How far does each wave get out of step across a hydrogen atom when light of 135 Å ejects its 1s electron? Two approximations depend on the answer: treating the light's field as uniform over the atom, and ignoring the proton's pull on the departing electron.

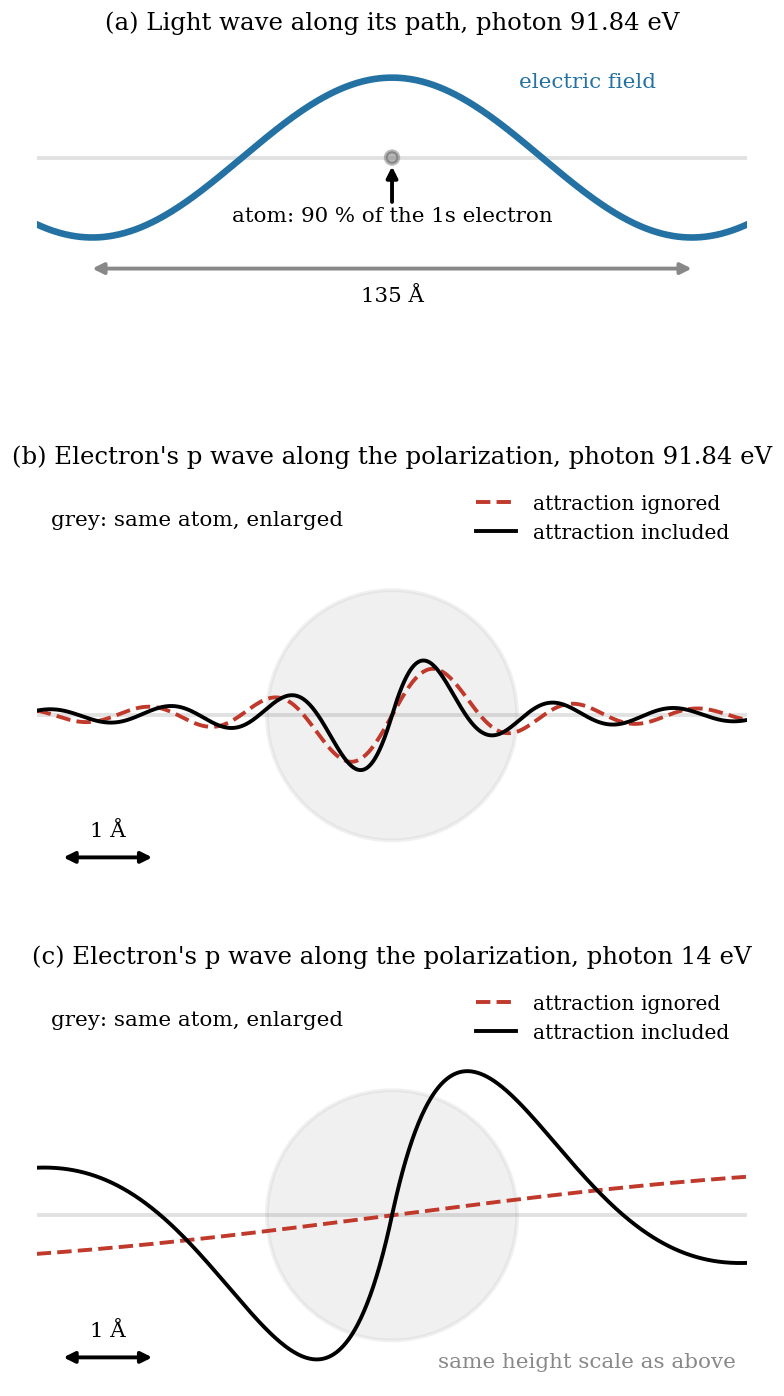

**The light.** The 1 Å bar in panel (b) gives the grey disc a radius of $1.40\pm0.05$ Å. Against the wavelength marked in (a), the light's phase changes from the nucleus to the disc's edge by

$$\Delta\phi_{\text{light}}=2\pi\,\frac{1.40}{135}\approx0.065\ \text{rad}.$$

With the atom at a crest, the field at the edge is only 0.2 % weaker than at the centre.

**The electron.** In (b), go right from the centre to the second upward crest of each curve, just outside the disc, about 2 Å from the nucleus. The black one, calculated with the full Coulomb attraction, lies $0.22\pm0.04$ Å closer to the nucleus than the red one. From the red crest to the next red crest is about 1.4 Å, one free-electron wavelength. The attraction has therefore advanced the phase by

$$\Delta\phi_{\text{electron}}\approx2\pi\,\frac{0.22}{1.4}\approx1.0\pm0.2\ \text{rad}.$$

Over the same 2 Å the light's phase changes by 0.093 rad, so the electron's shift is $11\pm2$ times as large. Nearly all the uncertainty comes from reading the small offset between the crests.

The shift is not yet final at 2 Å. Far from the nucleus, the Coulomb pull adds phase at a rate per unit length that falls only as $1/r$, where $r$ is the distance from the nucleus. The total therefore keeps growing, logarithmically, and never settles to a constant. Within the panel the growth is slight: the next pair of crests is offset by about 0.27 Å, an increase comparable with the reading error.

**Towards threshold.** At 14 eV the light's wavelength is about 890 Å, and its phase change over the disc's radius drops to 0.01 rad. The electron's problem gets worse. In (c), measure the height of the black crest in units of the red curve's height at the same position, then square the result. The attraction raises the electron density there roughly two-hundredfold. A phase shift no longer describes the difference: black has passed its crest and returned to zero while red is still on its first rise.

**What this does to absorption.** The table compares effects on the calculated cross section, using the momentum operator for the coupling to light. The model is nonrelativistic, with a fixed nucleus.

| Photon energy | Free-wave result ÷ Coulomb result | Change from photon momentum |
|---:|---:|---:|
| 91.84 eV | 2.1 | 0.025 % |
| 10 000 eV | 1.12 | about 4 % |

At 135 Å the uniform field is an excellent approximation and the free electron a poor one. By 10 000 eV the two errors are within a factor of about three of each other, and relativistic terms, also left out, have reached the size of the photon-momentum term.